Dear colleague,

When the stopping cross section varies with energy, the variance of the energy of an ion beam behind a thick layer is in general not the plain sum of the variances made in its slices, because stopping in the later slices stretches or squeezes the spread made earlier. For purely nuclear loss with a power-law cross section, a small energy spread and a monoenergetic incident beam, this leads to a closed formula in which neither the atomic density nor the strength of the scattering appears. I derive it below and then apply it to Sb slowing from 80 keV to 65 keV in Si.

## Premises and notation

1. An ion of mass $M_1$ and kinetic energy $E$ loses energy in independent binary elastic collisions with atoms of mass $M_2$ at rest. The atoms are placed at random with number density $N$. Electronic loss is set to zero.
2. In a path element $dx$, an energy between $T$ and $T+dT$ is transferred with probability $N\,dx\,d\sigma(E,T)$. Here $x$ is the path length. It equals the depth in the layer if the tracks are taken as straight and normal to the surface.
3. All ions are still moving at the path length considered.
4. At each $x$, the functions $S_n(E)$ and $W(E)$ defined below may be replaced, over the energies present in the beam, by their tangents at the mean energy. This is the meaning of "small energy spread" here.

The stopping cross section and the straggling cross section are

$$S_n(E)=\int T\,d\sigma(E,T),\qquad W(E)=\int T^2\,d\sigma(E,T).$$

Angle brackets denote the average over all ions at the same path length. The mean energy is $\bar E=\langle E\rangle$, and $\Omega^2=\langle (E-\bar E)^2\rangle$ is the variance of the energy. Thus $\Omega$ is a root-mean-square deviation, not a full width. A prime on $S_n$ or $W$ denotes a derivative with respect to energy; a prime on $E$ marks an integration variable.

## From collisions to two moment equations

Take a smooth function $f(E)$. A collision with transfer $T$ changes it by $f(E-T)-f(E)$. Weighting this change with the collision probability and averaging over the beam gives

$$\frac{d\langle f\rangle}{dx}=N\left\langle\int\left[f(E-T)-f(E)\right]d\sigma(E,T)\right\rangle. \tag{1}$$

Two collisions in the same element contribute at order $dx^2$ and drop out of the derivative. If the cross section diverges at small $T$, one first cuts it off at a small transfer and then removes the cutoff. The bracket is proportional to $T$ at small $T$, so the limit exists whenever $S_n$ is finite.

For $f=E$ the bracket is $-T$, hence

$$\frac{d\bar E}{dx}=-N\langle S_n(E)\rangle. \tag{2}$$

For $f=E^2$ the bracket is $(E-T)^2-E^2=T^2-2ET$, hence

$$\frac{d\langle E^2\rangle}{dx}=N\langle W(E)\rangle-2N\langle E\,S_n(E)\rangle.$$

Since $\Omega^2=\langle E^2\rangle-\bar E^2$, we subtract $2\bar E\,d\bar E/dx=-2N\bar E\langle S_n\rangle$ and obtain

$$\frac{d\Omega^2}{dx}=N\langle W(E)\rangle-2N\langle (E-\bar E)\,S_n(E)\rangle. \tag{3}$$

The first term is the fresh randomness of the collisions. The second is the correlation between an ion's energy and its stopping. If faster ions are stopped more strongly, the correlation is positive and the beam is squeezed in energy. No Gaussian shape has been assumed.

## Small energy spread

Premise 4 lets us write $S_n(E)=S_n(\bar E)+S_n'(\bar E)(E-\bar E)$, and likewise for $W$. Because $\langle E-\bar E\rangle=0$, the three averages become

$$\langle S_n\rangle=S_n(\bar E),\qquad \langle W\rangle=W(\bar E),\qquad \langle(E-\bar E)S_n\rangle=S_n'(\bar E)\,\Omega^2.$$

Equations (2) and (3) then close:

$$\frac{d\bar E}{dx}=-N S_n(\bar E),\qquad \frac{d\Omega^2}{dx}=N W(\bar E)-2N S_n'(\bar E)\,\Omega^2. \tag{4}$$

With $S_n>0$ the mean energy falls steadily along the path, so it can replace $x$ as the independent variable. From here on I write $E$ for the mean energy. Dividing the second equation by the first gives

$$\frac{d\Omega^2}{dE}=\frac{2S_n'(E)}{S_n(E)}\,\Omega^2-\frac{W(E)}{S_n(E)}. \tag{5}$$

The density $N$ has cancelled. To solve this linear equation, differentiate $\Omega^2/S_n^2$ and insert (5):

$$\frac{d}{dE}\left(\frac{\Omega^2}{S_n^2}\right)=\frac{1}{S_n^2}\frac{d\Omega^2}{dE}-\frac{2S_n'\,\Omega^2}{S_n^3}=-\frac{W}{S_n^3}.$$

Now integrate from $E$ up to the entrance energy $E_0$, where the beam has variance $\Omega_0^2$:

$$\frac{\Omega_0^2}{S_n(E_0)^2}-\frac{\Omega^2(E)}{S_n(E)^2}=-\int_E^{E_0}\frac{W(E')}{S_n(E')^3}\,dE'.$$

Solving for the variance at mean energy $E$,

$$\Omega^2(E)=\left[\frac{S_n(E)}{S_n(E_0)}\right]^2\Omega_0^2+S_n(E)^2\int_E^{E_0}\frac{W(E')}{S_n(E')^3}\,dE'. \tag{6}$$

For a monoenergetic incident beam, $\Omega_0=0$ and the second term alone remains.

**How to read it.** The slice in which the mean energy falls by $dE'$ has path length $dE'/(N S_n(E'))$. It therefore creates the variance $W(E')\,dE'/S_n(E')$. In (6) this contribution carries the additional factor $[S_n(E)/S_n(E')]^2$. The factor has a direct origin: two ions whose energies differ by a small $\delta$ obey $d\delta/dx=-N S_n'\delta$ under smooth stopping. Together with $dE/dx=-N S_n$ this gives $d\delta/dE=(S_n'/S_n)\,\delta$, so $\delta$ is proportional to $S_n(E)$ and its square to $S_n(E)^2$.

The same reading lets you compute a layer in pieces. The exit variance of the first piece enters the second as $\Omega_0^2$, and the total agrees with that of the undivided layer.

## Power-law scattering

First we need the largest transfer. In a head-on elastic collision with an atom at rest, momentum and energy conservation give the struck atom the speed $2M_1v/(M_1+M_2)$, where $v$ is the ion's speed before the collision. Its energy is therefore

$$T_{\max}=\gamma E,\qquad \gamma=\frac{4M_1M_2}{(M_1+M_2)^2}.$$

As the model of the cross section take

$$d\sigma=C\,E^{-m}\,T^{-1-m}\,dT,\qquad 0<T<\gamma E,\qquad 0<m<1, \tag{7}$$

with $C$ independent of $E$ and $T$. Both moments converge at small $T$ because $m<1$. The stopping cross section is

$$S_n(E)=C E^{-m}\int_0^{\gamma E}T^{-m}\,dT=\frac{C\,\gamma^{1-m}}{1-m}\,E^{1-2m},$$

and the straggling cross section is

$$W(E)=C E^{-m}\int_0^{\gamma E}T^{1-m}\,dT=\frac{C\,\gamma^{2-m}}{2-m}\,E^{2-2m}.$$

Put these into the second term of (6) and collect the factors one by one:

- The powers of $C$ are $2+1-3=0$, so the scattering strength cancels.
- The powers of $\gamma$ are $2(1-m)+(2-m)-3(1-m)=1$.
- The factors $(1-m)^{-2}$ from $S_n(E)^2$ and $(1-m)^{3}$ from $S_n^{-3}$ leave $1-m$. The factor $1/(2-m)$ stays.
- Outside the integral stands $E^{2-4m}$. Inside stands $E'^{\,2-2m-3+6m}=E'^{\,4m-1}$.

The remaining integral is elementary for $m>0$:

$$\int_E^{E_0}E'^{\,4m-1}\,dE'=\frac{E_0^{4m}-E^{4m}}{4m}.$$

The result for a monoenergetic incident beam is therefore

$$\boxed{\;\Omega^2(E)=\frac{\gamma(1-m)}{4m(2-m)}\,E^{2-4m}\left[E_0^{4m}-E^{4m}\right]\;} \tag{8}$$

With $r=E/E_0$ it takes a form convenient for calculation:

$$\Omega^2=\frac{\gamma(1-m)}{4m(2-m)}\,E_0^2\,r^{2-4m}\left(1-r^{4m}\right).$$

**The limit $m\to0$.** The numerator $E_0^{4m}-E^{4m}$ vanishes at $m=0$, where its derivative with respect to $m$ is $4\ln(E_0/E)$. Equation (8) thus tends to $\tfrac12\gamma E^2\ln(E_0/E)$.

**The case $m=1/2$.** Here $S_n$ is constant and $W$ is proportional to $E$. Both functions coincide with their tangents, so premise 4 holds for any spread, and $\Omega^2=\gamma(E_0^2-E^2)/6$.

**Comparison with a plain sum.** Adding the slice variances without propagating them would give

$$\Omega_{\rm sum}^2=\int_E^{E_0}\frac{W(E')}{S_n(E')}\,dE'=\frac{\gamma(1-m)}{2(2-m)}\left(E_0^2-E^2\right), \tag{9}$$

because $W/S_n=\gamma(1-m)E/(2-m)$. For $m<1/2$ the stopping cross section rises with energy. Then $S_n(E)/S_n(E')<1$ for $E'>E$, and the true variance lies below the plain sum. For $m>1/2$ the inequality is reversed.

## A check that does not use the tangents

For the cross section (7), equation (1) can be expanded in path length without premise 4. Choose $f=E^p$ and substitute $T=\tau E$:

$$\frac{d\langle E^p\rangle}{dx}=-NC\,\kappa_p\,\langle E^{p-2m}\rangle,\qquad \kappa_p=\int_0^{\gamma}\left[1-(1-\tau)^p\right]\tau^{-1-m}\,d\tau.$$

Define the dimensionless path $z=NC\,x\,E_0^{-2m}$ and the scaled moments $\mu_p=\langle E^p\rangle/E_0^p$. Then

$$\frac{d\mu_p}{dz}=-\kappa_p\,\mu_{p-2m},\qquad \mu_p(0)=1.$$

Repeated differentiation at $z=0$ gives the expansion, cut after the cubic term:

$$\mu_p\simeq1-\kappa_p z+\frac{\kappa_p\kappa_{p-2m}}{2}z^2-\frac{\kappa_p\kappa_{p-2m}\kappa_{p-4m}}{6}z^3. \tag{10}$$

One finds $z$ from $\mu_1=E/E_0$ and then the variance from $\Omega^2=E_0^2(\mu_2-\mu_1^2)$. To first order in $z$ this variance is $E_0^2(2\kappa_1-\kappa_2)z$. Since $2\tau-[1-(1-\tau)^2]=\tau^2$, the combination $2\kappa_1-\kappa_2$ equals $\gamma^{2-m}/(2-m)$, and the first-order variance is $N x\,W(E_0)$, as it must be for a thin slice.

## Sb in Si, from 80 keV to 65 keV

The masses are $M_1=$ 121.76 amu for Sb and $M_2=$ 28.085 amu for Si. They give $\gamma=$ 0.609. For the exponent I write $m=1/s$ with the assumed value $s=$ 3, so $m=1/3$ and $S_n\propto E^{1/3}$. The spreads below are therefore those of this power-law model, not measured properties of Sb in Si. The incident beam is taken as monoenergetic.

For $m=1/3$ the prefactor in (8) is $3\gamma/10$, and

$$\Omega^2=\frac{3\gamma}{10}\,E^{2/3}\left[E_0^{4/3}-E^{4/3}\right].$$

For the check, the substitution $\tau=u^3$ removes the singular factor at small $\tau$:

$$\kappa_p=3\int_0^{\gamma^{1/3}}\frac{1-(1-u^3)^p}{u^2}\,du.$$

The mean then needs $\kappa_1,\kappa_{1/3},\kappa_{-1/3}$, and the second moment needs $\kappa_2,\kappa_{4/3},\kappa_{2/3}$. The condition $\mu_1=E/E_0$ is met at $z=$ 0.181.

| Quantity | Value |
|---|---|
| Mean energy loss $E_0-E$ | 15 keV |
| Largest single transfer at entry, $\gamma E_0$ | 48.7 keV |
| Propagated spread $\Omega$, equation (8) | 15.69 keV |
| Relative spread $\Omega/E$ | 0.241 |
| Plain sum $\Omega_{\rm sum}$, equation (9) | 16.28 keV |
| Spread from the path expansion (10) | 15.67 keV |

Three consequences follow for this model beam.

First, propagation lowers the variance to 0.929 of the plain sum. The ions that remain faster are stopped more strongly and partly catch up with the mean.

The two variances start together from zero at the entrance energy, and the propagated one falls further below the plain sum as the mean exit energy decreases. The curves show equations (8) and (9) for a monoenergetic Sb beam entering Si at 80 keV, with $m=1/3$ held fixed. The vertical line marks the exit energy of 65 keV used in the table.

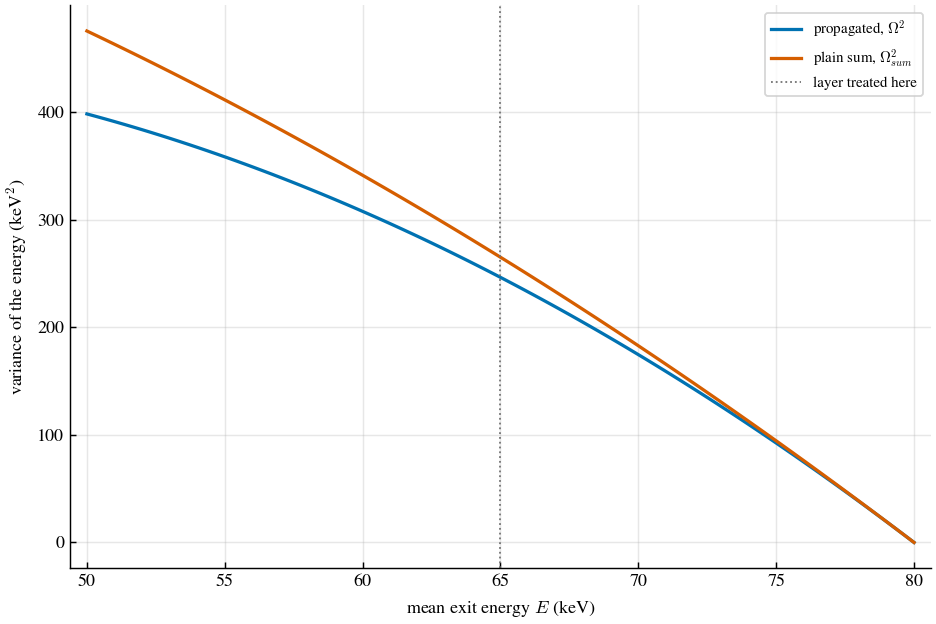

Second, $\Omega$ exceeds the mean loss. The interval from $E-\Omega$ to $E+\Omega$ then extends above $E_0$, where there are no ions, since every collision removes energy. Read $\Omega$ as a root-mean-square deviation and not as the half-width of a symmetric peak. The table also shows that one collision can take more energy than the mean loss in the whole layer.

Third, the relative spread makes premise 4 worth testing, and the expansion (10) does so. Its $\Omega$ differs from that of (8) by 0.13 percent. Within the power-law model and to cubic order in path length, the tangent approximation thus gives a root-mean-square energy spread of 15.7 keV at a mean energy of 65 keV.